# Matching loss and triple-transit echo of bidirectional transducers

A bidirectional transducer has three ports: an acoustic port on its left, another on its right, and an electrical port. If it is lossless, mirror-symmetric and matched at the electrical port, then conservation of power fixes both its conversion loss and its acoustic reflection. A single driven point on an acoustic line displays both results in closed form.

## Model and conventions

Phasors vary as $e^{j\omega t}$ and have rms magnitude. The acoustic medium is a lossless line under tension $T$ with wave speed $c$, which carries one transverse wave in each direction. Its mechanical impedance is $Z=T/c$, and a wave of velocity amplitude $u$ carries the power $Z|u|^2$.

The transducer is a massless point of the line at $x=0$. A voltage $V$ exerts the transverse force $\phi V$ on it, where $\phi$ is a real constant. If the point moves with velocity $u$, the force does work at the rate $\phi V u$. A lossless conversion must draw this power from the electrical side, so the motional current is $\phi u$. A capacitance $C$ lies in parallel, and a lossless inductor $L$ is connected across it. The terminals of this combination form the electrical port.

A source of current $I_s$ and internal conductance $G_L$ is connected there. For reception $I_s=0$, and $G_L$ is the load. With

$$B=\omega C-\frac{1}{\omega L},$$

Kirchhoff's current law reads

$$\phi u+(G_L+jB)V=I_s .$$

On either side of the point, the line exerts the force $Z(u_{\rm in}-u_{\rm out})$, since the slope of a travelling wave is its velocity divided by $\pm c$. Continuity gives $u=u_{\rm in}+u_{\rm out}$ on each side. For a wave $u_i$ incident from the left alone, the forces on the massless point sum to zero:

$$2Zu-\phi V=2Zu_i .$$

These two linear equations are the whole model.

## Closed solution

**Emission.** With $u_i=0$ the force equation gives $u=\phi V/(2Z)$. The motional current is then $G_aV$, with the radiation conductance

$$G_a=\frac{\phi^2}{2Z}.$$

Hence $V=I_s/(G_L+G_a+jB)$. The power sent in each direction is $Z|u|^2=G_a|V|^2/2$, and the available source power is $|I_s|^2/(4G_L)$. Their ratio is

$$A=\frac{2G_aG_L}{(G_L+G_a)^2+B^2}.$$

**Reception.** With $I_s=0$ the current law gives $V=-\phi u/(G_L+jB)$. Inserting this in the force equation yields

$$\frac{u}{u_i}=\frac{G_L+jB}{G_L+G_a+jB}.$$

This ratio is the transmission amplitude. Subtracting 1 gives the reflection amplitude

$$r=-\frac{G_a}{G_L+G_a+jB}.$$

The load receives the fraction $G_L|V|^2/(Z|u_i|^2)$ of the incident power, which again equals $A$.

Let $b=G_L/G_a$, $\xi=B/G_a$ and $D=1+b+j\xi$. Define the electrical wave amplitudes by $V=(a_3+b_3)/\sqrt{G_L}$ and $a_3=I_s/(2\sqrt{G_L})$, and the acoustic ones by $\sqrt Z$ times the velocity. In the order left, right, electrical, the scattering matrix is

$$S=\frac1D\begin{pmatrix}-1&b+j\xi&\sqrt{2b}\\ b+j\xi&-1&\sqrt{2b}\\-\sqrt{2b}&-\sqrt{2b}&b-1-j\xi\end{pmatrix}.$$

It satisfies $S^\dagger S=1$ for every $b>0$ and real $\xi$. Reversing the sign convention of the two outgoing acoustic amplitudes makes $S$ symmetric, which displays reciprocity.

The port admittance is $G_a+jB$. Conjugate matching to the real conductance $G_L$ therefore requires $B=0$ and $G_L=G_a$, that is, $\xi=0$ and $b=1$. Then

$$S=\begin{pmatrix}-\tfrac12&\tfrac12&\tfrac1{\sqrt2}\\ \tfrac12&-\tfrac12&\tfrac1{\sqrt2}\\-\tfrac1{\sqrt2}&-\tfrac1{\sqrt2}&0\end{pmatrix}.$$

The matched transducer sends half the available power each way. Of an incident acoustic wave it reflects one quarter of the power, transmits one quarter and delivers one half to the load.

The reflection has a direct mechanical meaning. The current driven through the load produces a voltage, and this voltage exerts a force on the line. The force launches waves of amplitude $-u_i/2$ in both directions. To the left this is the reflected wave; to the right it combines with the incident wave to leave $u_i/2$.

## Comparison with the general statement

The same powers follow without the point model. Let any linear three-port be lossless, so that $S$ is unitary, and let it be mirror-symmetric:

$$S_{22}=S_{11},\quad S_{12}=S_{21},\quad S_{23}=\sigma S_{13},\quad S_{32}=\sigma S_{31},\quad \sigma=\pm1.$$

Matching means $S_{33}=0$.

1. The third column has unit norm, so $|S_{13}|^2=|S_{23}|^2=\tfrac12$.
2. The third row has unit norm, so $|S_{31}|^2=|S_{32}|^2=\tfrac12$.
3. The first and third columns are orthogonal: $S_{13}^*S_{11}+S_{23}^*S_{21}=0$. Hence $S_{11}=-\sigma S_{21}$.
4. The first column has unit norm: $2|S_{11}|^2+\tfrac12=1$. Hence $|S_{11}|^2=|S_{21}|^2=\tfrac14$.

The point model has $\sigma=+1$ and reproduces each of these magnitudes.

Step 4 excludes a reflectionless transducer under these premises. If $S_{11}$ vanished, step 3 would make $S_{21}$ vanish too, and the first column would have norm squared $\tfrac12$ instead of 1.

## Two transducers: loss and echo

Place two identical matched transducers on the line, a distance $\ell$ apart. The line continues without reflection beyond both. One transducer is driven by its matched source, and the other feeds its matched load. The first arrival carries the fraction $\tfrac12\cdot\tfrac12=\tfrac14$ of the available power, so the insertion loss is

$$10\log_{10}4\ \text{dB},$$

or 6.02 dB.

Part of the wave is reflected at the output transducer, returns, is reflected at the input transducer and crosses the line a third time. The following table traces the power.

| Power flow | Fraction of available power |
|---|---:|
| Leaves the input transducer outward | 1/2 |
| Travels toward the output transducer | 1/2 |
| Enters the load at the first arrival | 1/4 |
| Passes beyond the output transducer | 1/8 |
| Returns toward the input transducer | 1/8 |
| Is reflected there toward the output | 1/32 |
| Enters the load after the third transit | 1/64 |

The first, third, fourth and fifth entries add to 1, as conservation requires. The echo is weaker than the first arrival by the power factor $(1/4)^2=1/16$. It lies 12.04 dB below the main signal and 18.06 dB below the available power.

For a continuous signal all arrivals overlap. Let $\theta=\omega\ell/c$ be the phase of one transit. Each additional round trip multiplies the amplitude by $r^2e^{-2j\theta}$, so the geometric series gives

$$H=-\frac{\tfrac12e^{-j\theta}}{1-\tfrac14e^{-2j\theta}},\qquad |H|^2=\frac{4}{17-8\cos2\theta}.$$

The term in $e^{-3j\theta}$ has amplitude $-\tfrac18$, in agreement with the last line of the table. When $\ell$ is varied at fixed frequency, $|H|^2$ ranges from $4/25$ to $4/9$. The steady-state loss thus lies between 3.52 dB and 7.96 dB. The value for the first arrival lies between these limits.

## Numbers for a model filter at 200 MHz

Consider a model piezoelectric delay-line filter with assumed radiation resistance $1/G_a=$ 1000 Ω, assumed capacitance $C=$ 5 pF, assumed wave speed $c=$ 3500 m/s and assumed path $\ell=$ 5 mm. The numbers below belong to this model.

Tuning requires $L=1/(\omega_0^2C)=$ 127 nH, and matching requires a source and a load of 1000 Ω. The transit time is $\tau=\ell/c=$ 1.43 µs. The main signal therefore arrives at 1.43 µs and the echo at 4.29 µs.

The plateau of a burst can be described by the steady-state coefficients once the free response has decayed. At match the total conductance is $2G_a$, and the free response $e^{st}$ obeys

$$Cs^2+2G_as+\frac1L=0.$$

For $G_a<\omega_0C$, which holds here, its envelope decays with the time constant $C/G_a=$ 5 ns. A burst of 500 ns lasts 100 time constants. It is also shorter than the delay $2\tau$ between the main signal and the echo, so the two plateaus are separate.

In the continuous case, a change of path by a quarter wavelength, here 4.38 µm, changes $\theta$ by $\pi/2$. It can thus carry the response from its maximum to its minimum.

## Trading loss against echo

Now let both electrical terminations have the same ratio $b$ while the tuning is kept, $\xi=0$. The main signal and the echo-to-main power ratio are

$$A^2=\left[\frac{2b}{(1+b)^2}\right]^2,\qquad |r|^4=\frac1{(1+b)^4}.$$

| $b=G_L/G_a$ | Loss of main signal (dB) | Echo below main signal (dB) |
|---:|---:|---:|
| 1/3 | 8.52 | 5.00 |
| 1 | 6.02 | 12.04 |
| 3 | 8.52 | 24.08 |

The loss is unchanged when $b$ is replaced by $1/b$, whereas the echo is not. A termination conductance above $G_a$ shunts the voltage that generates the reflected wave. One below $G_a$ lets this voltage grow. The first arrival is strongest at $b=1$, because

$$A=\tfrac12\left(1-|S_{33}|^2\right).$$

Any electrical mismatch reduces $A$ below $\tfrac12$.

The loss of the main signal is smallest at $b=1$ and rises equally on both sides of it, whereas the echo sinks steadily further below the main signal as $b$ grows. Both quantities are plotted against $b$ on a logarithmic scale, with the same $b$ at both transducers and the tuning held at $\xi=0$.

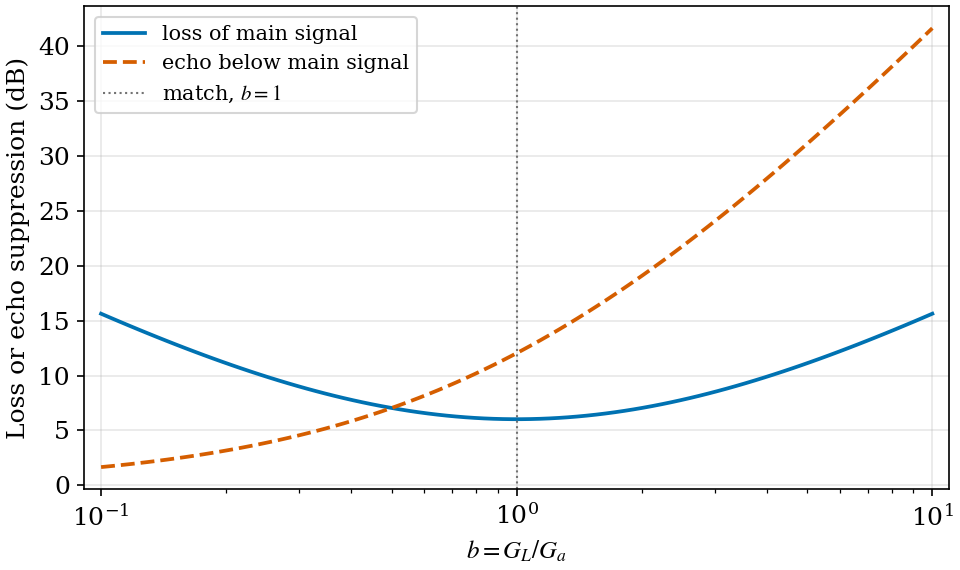

## Worked problem: detuning

**Problem.** Keep $G_L=G_a$ and the components of the model filter, but operate it at 210 MHz. Find the loss of the first arrival and the level of the triple-transit echo.

**Solution.** The normalized susceptance is

$$\xi=\frac1{G_a}\left(\omega C-\frac1{\omega L}\right),$$

which equals 0.613. With $b=1$,

$$A=\frac{2}{4+\xi^2},\qquad |r|^2=\frac1{4+\xi^2}.$$

The loss is $20\log_{10}[(4+\xi^2)/2]$ dB, or 6.80 dB. The echo lies $20\log_{10}(4+\xi^2)$ dB below the main signal, or 12.82 dB. The two values differ by $20\log_{10}2$ dB for every $\xi$: detuning at $G_L=G_a$ lowers the echo relative to the main signal by the same number of decibels that it adds to the loss.